# Fifth-power squeeze law for a glass-frit seal line

A long line of softened frit is pressed between two flat wafers. Its height $h$ falls and its width $w$ grows while its cross-section area $S$ stays fixed. Under a constant force per length $F$ and at constant viscosity $\eta$, the height obeys

$$
\frac{1}{h^5}=\frac{1}{h_0^5}+\frac{5Ft}{\eta S^3},
$$

where $h_0$ is the height at $t=0$. The derivation finds the flow inside the line, then the pressure, then the force, and last the height as a function of time.

## Premises and conventions

1. **Geometry.** The line is straight and long, and the flow is the same in every cross-section. The section is treated as a rectangle of height $h(t)$ and width $w(t)=2a(t)$, with $h\ll a$. The result is the leading order in $h/a$.
2. **Material.** The glass is an incompressible Newtonian liquid whose viscosity $\eta$ is uniform across the line. No glass is lost, so $S=wh$ is constant.
3. **Slow flow.** Inertia and gravity are left out of the momentum balance.
4. **Plates.** Both plates are rigid and parallel, and the glass does not slip on them.
5. **Edges.** The glass wets both plates and its edges advance freely. Capillary forces and the extra stresses close to the moving wetting lines are left out. The pressure on the plates falls to ambient at the edges.
6. **Load.** $F$ is the force per unit length of line that the glass carries, in N/m. Pressure $p$ is measured relative to ambient.

The coordinate $x$ runs across the line, with $x=0$ at its centre and $x=\pm a$ at its edges. The coordinate $z$ runs from the lower plate, $z=0$, to the upper plate, $z=h$. The lower plate is at rest and the upper one descends with the closing speed

$$
V=-\frac{dh}{dt}>0 .
$$

## Step 1: the flow between the plates

Consider the part of the section between the centre and a position $x$. Its area $xh$ shrinks at the rate $Vx$. By symmetry no glass crosses $x=0$, so the volume flow per length through the plane at $x$ is

$$
q(x)=\int_0^h u\,dz=Vx ,
$$

where $u$ is the velocity along $x$. The flow grows in proportion to $x$, which suggests the form

$$
u=x f'(z),\qquad v=-f(z),
$$

where $v$ is the velocity along $z$ and a prime denotes a derivative with respect to $z$. This form is incompressible for any $f$, because

$$
\frac{\partial u}{\partial x}+\frac{\partial v}{\partial z}=f'-f'=0 .
$$

Without inertia and gravity, the two momentum equations are

$$
\frac{\partial p}{\partial x}=\eta\left(\frac{\partial^2u}{\partial x^2}+\frac{\partial^2u}{\partial z^2}\right)=\eta x f''' ,
\qquad
\frac{\partial p}{\partial z}=\eta\left(\frac{\partial^2v}{\partial x^2}+\frac{\partial^2v}{\partial z^2}\right)=-\eta f'' .
$$

Differentiate the first with respect to $z$ and the second with respect to $x$. The mixed derivatives of $p$ must agree, and the second one is zero. Hence $f''''=0$, and $f$ is a cubic polynomial.

Its four coefficients follow from four conditions at the plates. The lower plate is at rest, so $f(0)=0$. The upper plate moves down at speed $V$, so $f(h)=V$. No slip requires $f'(0)=f'(h)=0$. The cubic that meets all four is

$$
f(z)=V\left(\frac{3z^2}{h^2}-\frac{2z^3}{h^3}\right),
\qquad
f'(z)=\frac{6V}{h^3}\,z(h-z).
$$

The velocity across the line is therefore a parabola in $z$:

$$
u=\frac{6Vx}{h^3}\,z(h-z).
$$

Its integral over the height is $x[f(h)-f(0)]=Vx$, as the volume balance requires.

## Step 2: the pressure

The third derivative of the cubic is $f'''=-12V/h^3$. The momentum equations become

$$
\frac{\partial p}{\partial x}=-\frac{12\eta Vx}{h^3},
\qquad
\frac{\partial p}{\partial z}=-\eta f''(z).
$$

Integrating both gives

$$
p(x,z)=C-\frac{6\eta Vx^2}{h^3}-\eta f'(z).
$$

On the plates $f'=0$. The edge premise sets the plate pressure to zero at $x=\pm a$, which fixes $C=6\eta Va^2/h^3$. The pressure on each plate is then

$$
p_{\text{plate}}(x)=\frac{6\eta V}{h^3}\left(a^2-x^2\right).
$$

It is highest at the centre of the line and falls as a parabola towards the edges.

## Step 3: the force

The normal push of a viscous liquid on the upper plate is $p-2\eta\,\partial v/\partial z$. Since $\partial v/\partial z=-f'$ vanishes on the plate, the pressure carries the whole load:

$$
F=\int_{-a}^{a}p_{\text{plate}}\,dx
=\frac{6\eta V}{h^3}\left(2a^3-\frac{2a^3}{3}\right)
=\frac{8\eta Va^3}{h^3}.
$$

With $w=2a$, so that $8a^3=w^3$, this becomes

$$
F=\eta V\,\frac{w^3}{h^3}.
$$

The numerical factor is one when the full width $w$ is used. Dividing the centre pressure $6\eta Va^2/h^3$ by this force gives a useful companion result:

$$
p_{\text{centre}}=\frac{3F}{2w}.
$$

The peak pressure is thus one and a half times the mean pressure $F/w$.

### Check by energy

The plate supplies the power $FV$ per unit length, and viscosity turns it into heat. At leading order the heating comes from the shear $\partial u/\partial z=xf''$:

$$
\int_{-a}^{a}\!\int_0^h \eta x^2 (f'')^2\,dz\,dx
=\eta\cdot\frac{2a^3}{3}\cdot\frac{12V^2}{h^3}
=\frac{8\eta V^2a^3}{h^3}.
$$

This equals $FV$ with the force found above. The heating by stretching, $4\eta (f')^2$ per volume, adds a fraction $6h^2/(5a^2)$ of this amount. That fraction vanishes in the thin-line limit, so the check agrees with the order to which the law is derived.

## Step 4: the equation for the height

The width is tied to the height by $w=S/h$. Inserting this into the force gives

$$
F=\eta V\,\frac{S^3}{h^6},
$$

and with $V=-dh/dt$,

$$
\frac{dh}{dt}=-\frac{F}{\eta S^3}\,h^6 .
$$

The sixth power has two equal parts. Three powers come from the resistance of a gap of given width, and three more come from the widening of the line as it thins.

The effect of the widening shows in a comparison. Suppose the loaded width stayed at a fixed value $w$, with glass leaving freely at the edges. Then $dh/dt=-Fh^3/(\eta w^3)$, which integrates to

$$
\frac{1}{h^2}=\frac{1}{h_0^2}+\frac{2Ft}{\eta w^3}.
$$

Conserving the glass under the plates changes the inverse-square law into an inverse-fifth-power law.

## Step 5: integration

The chain rule gives

$$
\frac{d}{dt}\left(h^{-5}\right)=-5h^{-6}\frac{dh}{dt}=\frac{5F}{\eta S^3}.
$$

The right side is constant when $F$ and $\eta$ are constant. Integrating from $0$ to $t$ yields the squeeze law:

$$
\boxed{\;\frac{1}{h^5}=\frac{1}{h_0^5}+\frac{5Ft}{\eta S^3}\;}
$$

Multiplying by $S^5$ and using $w=S/h$ gives the matching law for the width, with $w_0=S/h_0$:

$$
w^5=w_0^5+\frac{5FS^2t}{\eta}.
$$

A characteristic time makes both laws compact. Define

$$
\tau=\frac{\eta S^3}{5Fh_0^5}=\frac{\eta w_0^3}{5Fh_0^2}.
$$

Then

$$
h=h_0\left(1+\frac{t}{\tau}\right)^{-1/5},
\qquad
w=w_0\left(1+\frac{t}{\tau}\right)^{1/5}.
$$

### Late times

For $t\gg\tau$ the one in the brackets can be dropped, which leaves

$$
h\simeq\left(\frac{\eta S^3}{5Ft}\right)^{1/5},
\qquad
w\simeq\left(\frac{5FS^2t}{\eta}\right)^{1/5}.
$$

The height falls as $t^{-1/5}$ and the width grows as $t^{1/5}$. The initial height has dropped out. What remains of the starting geometry is the area $S$, which is set by the amount of glass deposited per length. In this regime, doubling the force at a given time lowers the height by the factor $2^{-1/5}$, the same factor as doubling the time.

### Changing force or temperature

If $F$ and $\eta$ vary with time while $\eta$ stays uniform across the line, Steps 1 to 4 hold at each instant. The last integration then gives

$$
\frac{1}{h^5}=\frac{1}{h_0^5}+\frac{5}{S^3}\int_0^t\frac{F(t')}{\eta(t')}\,dt' .
$$

Two bonding recipes with the same integral of $F/\eta$ produce the same final height from the same starting line.

## Numerical illustration

Take a lead borate line that is 200 µm wide and 20 µm high, at a viscosity of 10⁵ Pa s. The force per length is an assumed 10 N/m, held constant for an assumed 600 s. The line is treated as the model of the premises, with a rectangular section.

The conserved area is

$S=w_0h_0=$ 4000 µm².

The characteristic time is

$\tau=\eta w_0^3/(5Fh_0^2)=$ 40 s.

The hold therefore lasts $t/\tau=$ 15 characteristic times. The squeeze law gives the final height

$h=h_0(1+t/\tau)^{-1/5}=$ 11.5 µm,

and the conserved area gives the final width

$w=S/h=$ 348 µm.

The closing speed follows from $V=Fh^6/(\eta S^3)$ and the centre pressure from $3F/(2w)$:

| Quantity | Start of hold | End of hold |
|---|---|---|
| Height $h$ (µm) | 20 | 11.5 |
| Width $w$ (µm) | 200 | 348 |
| Closing speed $V$ (µm/s) | 0.100 | 0.00359 |
| Centre pressure (kPa) | 75 | 43.1 |
| Thinness ratio $h/a$ | 0.200 | 0.0660 |

The ratio $h/a=2h^2/S$ falls as the line thins, so the line moves further into the thin geometry assumed at the start.

The late-time formula gives a height of 11.6 µm at the end of the hold. This is 1.3 % above the value from the full law.

The plot below shows the height against time for $h_0=$ 20 µm, $w_0=$ 200 µm, $\eta=$ 10⁵ Pa s and $F=$ 10 N/m, together with the late-time formula and the law for a loaded width fixed at $w_0$. The squeeze law stays near $h_0$ for $t\ll\tau$ and merges with the late-time line for $t\gg\tau$. With the width fixed, the height would fall much further, because the resistance would not gain from the widening of the line.

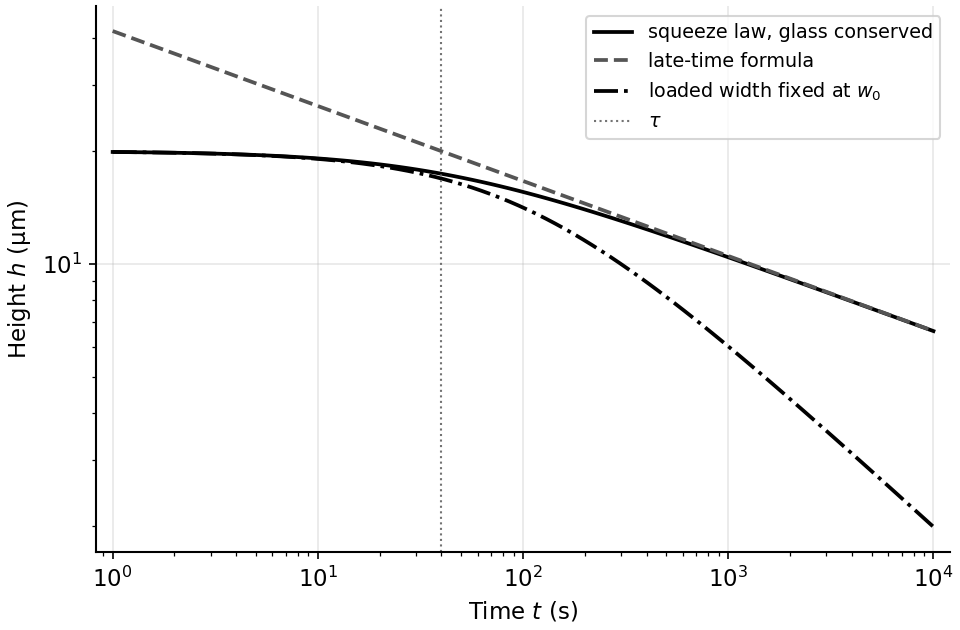

The width law also sets a limit on the hold. Suppose the layout allows the line to spread to an assumed width $w_{\max}$ of 300 µm. Solving the width law for time gives

$$
t_{\max}=\tau\left[\left(\frac{w_{\max}}{w_0}\right)^5-1\right],
$$

which is 264 s here. The line reaches this limit before the planned hold ends. At the same force and viscosity, the hold must be shortened to $t_{\max}$ to keep the seal within its allotted width.